# Drain current with the bulk charge kept

**Lecturer:** Here is the problem. An n-channel silicon MOSFET has a uniform acceptor density $N_A$ of 2 × 10¹⁶ cm⁻³, an SiO₂ gate oxide of 100 nm and a channel with $W/L$ = 10. It is held at 300 K with $V_{GS}$ = 5 V and $V_{SB}$ = 1 V.

The static relative permittivity of silicon is 11.7 (300 K, compiled by the Ioffe Institute). Four parameters are assumed:

- relative permittivity of the oxide: 3.9
- intrinsic density $n_i$: 10¹⁰ cm⁻³
- flat-band voltage $V_{FB}$: −0.9 V
- constant electron mobility $\mu$: 600 cm²/(V s)

The currents below are therefore those of a model transistor. Find

1. the threshold voltage,
2. the drain current at $V_{DS}$ = 0.8 V,
3. the saturation voltage and the saturated current,
4. the ratio of the current in part 2 to the square-law current of equal threshold, and the same ratio for an oxide of 10 nm with all other data kept.

**Student:** I would use the square law straight away. The threshold voltage already contains the depletion charge, so what is left to derive?

**Lecturer:** It contains the depletion charge at the source. Let us see what happens further along. Let $y$ run from 0 at the source to $L$ at the drain, and let $V(y)$ be the channel voltage relative to the source, so $V(0)=0$ and $V(L)=V_{DS}$. The surface potential $\psi_s$ is measured from the neutral body. Charges $Q$ are per unit area, and $I_D$ is positive into the drain.

**Student:** And what fixes $\psi_s$?

**Lecturer:** The onset of strong inversion, where the electron density at the surface equals $N_A$. With ionised acceptors and Boltzmann statistics, the body has electron density $n_i^2/N_A$. The channel voltage relative to the body is $V_{SB}+V$, so the condition reads

$$\frac{n_i^2}{N_A}\exp\frac{q(\psi_s-V_{SB}-V)}{k_BT}=N_A .$$

Its solution is

$$\psi_s=2\phi_F+V_{SB}+V,\qquad \phi_F=\frac{k_BT}{q}\ln\frac{N_A}{n_i}.$$

**Student:** But the gate is at 5 V. Why should the surface stay at the onset value?

**Lecturer:** That is a premise of the model: above threshold, $\psi_s$ stays pinned at this value, and further gate voltage adds inversion charge. I also treat the inversion layer as a sheet and take the field along the channel to be small compared with the field across it. Then each slice can be treated as a one-dimensional capacitor.

Under the sheet lies a depletion layer of width $w$. Integrating its field gives $\psi_s=qN_Aw^2/(2\varepsilon_s)$, where $\varepsilon_s$ is the permittivity of silicon. Hence

$$Q_B=-qN_Aw=-\sqrt{2q\varepsilon_sN_A\psi_s}=-\gamma C_{ox}\sqrt{\psi_s},\qquad \gamma=\frac{\sqrt{2q\varepsilon_sN_A}}{C_{ox}}.$$

Here $C_{ox}$ is the oxide permittivity divided by the oxide thickness.

**Student:** So the depletion charge grows towards the drain, because $\psi_s$ does.

**Lecturer:** Yes, and the inversion charge $Q_I$ pays for it. The gate-to-body voltage is the sum of the flat-band voltage, the surface potential and the oxide drop:

$$V_{GS}+V_{SB}=V_{FB}+\psi_s-\frac{Q_I+Q_B}{C_{ox}}.$$

Insert $\psi_s$ and $Q_B$:

$$-\frac{Q_I}{C_{ox}}=V_{GS}-V_{FB}-2\phi_F-V-\gamma\sqrt{2\phi_F+V_{SB}+V}.$$

**Student:** You have lost a $V_{SB}$. It was on the left, and now it survives under the root alone.

**Lecturer:** It stands on both sides of the voltage balance, once in the gate-to-body voltage and once in $\psi_s$, so it cancels. The root keeps it because the depletion charge depends on the full $\psi_s$.

Setting $Q_I=0$ at the source, where $V=0$, gives the threshold:

$$V_T=V_{FB}+2\phi_F+\gamma\sqrt{2\phi_F+V_{SB}}.$$

**Student:** Now the current. You need $V(y)$, and you don't have it.

**Lecturer:** I don't need it. Counting drift alone, the current through a slice is $I_D=\mu W(-Q_I)\,dV/dy$. In steady state, with no current into the gate or body and no net recombination, $I_D$ is the same at every $y$. Multiply by $dy$ and integrate from source to drain:

$$I_DL=\mu W\int_0^{V_{DS}}(-Q_I)\,dV .$$

With $\beta=\mu C_{ox}W/L$ this becomes

$$I_D=\beta\left\{\left(V_{GS}-V_{FB}-2\phi_F-\frac{V_{DS}}{2}\right)V_{DS}-\frac{2}{3}\gamma\left[(2\phi_F+V_{SB}+V_{DS})^{3/2}-(2\phi_F+V_{SB})^{3/2}\right]\right\}.$$

This is the bulk-charge, or Ihantola–Moll, current. It holds under the stated premises as long as the channel is inverted up to the drain.

## Parts 1 and 2: threshold and current

**Student:** Then let me put in the numbers. I get

- $2\phi_F$ = 0.7502 V
- $C_{ox}$ = 34.53 nF/cm²
- $\gamma$ = 2.360 V$^{1/2}$
- $\beta$ = 0.2072 mA/V²

At the source, $\psi_s$ = 1.750 V. The threshold is

$V_T$ = (−0.9 V) + (0.7502 V) + (2.360 V$^{1/2}$)(1.323 V$^{1/2}$) = **2.97 V**.

**Lecturer:** Good. Now the two terms in the braces at $V_{DS}$ = 0.8 V.

**Student:** The first is

(4.750 V)(0.8 V) = 3.800 V².

The second is

(2/3)(2.360 V$^{1/2}$)(4.072 V$^{3/2}$ − 2.315 V$^{3/2}$) = 2.764 V².

So

$I_D$ = (0.2072 mA/V²)(1.036 V²) = **0.215 mA**.

I still want to see what the square law says.

**Lecturer:** Freeze the depletion charge at its source value by replacing $\sqrt{2\phi_F+V_{SB}+V}$ with $\sqrt{2\phi_F+V_{SB}}$. The same integral then gives

$$I_{sq}=\beta\left[(V_{GS}-V_T)V_{DS}-\frac{V_{DS}^2}{2}\right].$$

**Student:** That is 0.270 mA. Same threshold, same $\beta$, and a larger current. Must it come out larger?

**Lecturer:** Subtract the two:

$$I_{sq}-I_D=\beta\gamma\int_0^{V_{DS}}\left(\sqrt{2\phi_F+V_{SB}+V}-\sqrt{2\phi_F+V_{SB}}\right)dV .$$

For $V>0$ the integrand is positive, so the bulk-charge current lies below. The charges show where the difference arises. Both laws put 70.0 nC/cm² of electron charge, in magnitude, at the source. At the drain end the square law leaves 42.4 nC/cm², and the bulk-charge law leaves 20.1 nC/cm².

**Student:** Then at a small drain voltage I could keep my square law?

**Lecturer:** In that limit, yes. The integrand is less than $V/(2\sqrt{2\phi_F+V_{SB}})$, so the difference is less than $\beta\gamma V_{DS}^2/(4\sqrt{2\phi_F+V_{SB}})$. Above threshold, $I_{sq}$ itself starts linearly in $V_{DS}$. The relative difference therefore vanishes as $V_{DS}\to0$.

## Part 3: saturation

**Student:** Saturation is at $V_{GS}-V_T$, which is 2.03 V. That much I know.

**Lecturer:** That is where the square law's charge at the drain vanishes. Ours vanishes earlier. Write $u=\sqrt{2\phi_F+V_{SB}+V_{DS}}$ and set $Q_I(L)=0$:

$$u^2+\gamma u-(V_{GS}-V_{FB}+V_{SB})=0 .$$

Take the positive root:

$$V_{DS,sat}=\left(-\frac{\gamma}{2}+\sqrt{\frac{\gamma^2}{4}+V_{GS}-V_{FB}+V_{SB}}\right)^2-2\phi_F-V_{SB}.$$

**Student:** With $u$ = 1.700 V$^{1/2}$ I find

$V_{DS,sat}$ = 2.889 V − 1.750 V = **1.14 V**.

So 0.8 V was below saturation, and part 2 stands. But what if I raise $V_{DS}$ further and keep using the formula?

**Lecturer:** Its slope is $dI_D/dV_{DS}=\beta(-Q_I(L)/C_{ox})$. Beyond $V_{DS,sat}$ that slope is negative, and the formula would count a positive inversion charge. So we stop there. If the inverted part of the channel is taken to keep its length $L$, the current stays at its value at $V_{DS,sat}$, which is **0.235 mA**.

**Student:** The square law saturates later, at $\beta(V_{GS}-V_T)^2/2$ = 0.426 mA. Let me collect the results.

| Drain voltage | Bulk-charge current | Square law, equal threshold | Ratio |
|---|---|---|---|
| 0.2 V | 0.0763 mA | 0.0799 mA | 0.955 |
| 0.8 V | 0.215 mA | 0.270 mA | 0.795 |
| each law in its own saturation | 0.235 mA | 0.426 mA | 0.551 |

**Lecturer:** The last row has the smallest ratio of the three. The square law keeps more charge at each $V>0$, and it also integrates over a longer range of $V$.

The bulk-charge current lies below the square-law current of equal threshold at every $V_{DS}>0$, and it levels off earlier, at 1.14 V instead of 2.03 V. Both are plotted against the drain voltage for the 100 nm oxide at $V_{GS}$ = 5 V and $V_{SB}$ = 1 V, each held constant beyond its own saturation voltage. Towards $V_{DS}=0$ the two curves merge.

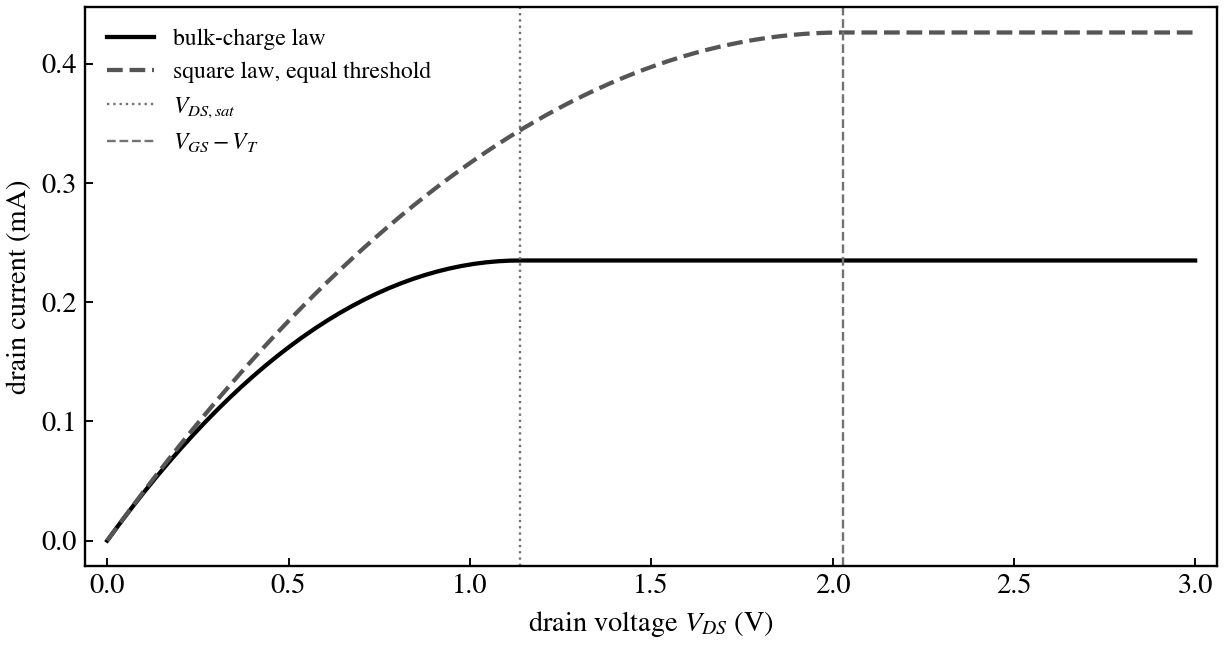

## Part 4: the limit of small γ

**Student:** You will tell me that the two laws agree as $\gamma\to0$. But I would get there by thinning the oxide, and then $\beta$ grows without bound. A small $\gamma$ times a large $\beta$ proves nothing.

**Lecturer:** A fair objection. For a fixed body, $\gamma\propto1/C_{ox}$ and $\beta\propto C_{ox}$, so the absolute difference $I_{sq}-I_D$ does not change at all. Compare $I/\beta$ instead. With $V_{FB}$ and the applied voltages fixed, $V_T\to V_{FB}+2\phi_F$, and both laws tend to

$$\frac{I}{\beta}\to\left(V_{GS}-V_{FB}-2\phi_F\right)V_{DS}-\frac{V_{DS}^2}{2}.$$

This is positive here, so the ratio of the currents tends to 1.

**Student:** For 10 nm I have $\gamma$ = 0.236 V$^{1/2}$ and $V_T$ = 0.162 V. At $V_{DS}$ = 0.8 V the braces of the bulk-charge law give 3.523 V², and the square law's bracket gives 3.550 V². The ratio is **0.992**, against **0.795** for the 100 nm oxide.

**Lecturer:** So in this model the square law overstates the current because it holds the depletion charge at its source value, and the relative error shrinks with $\gamma$.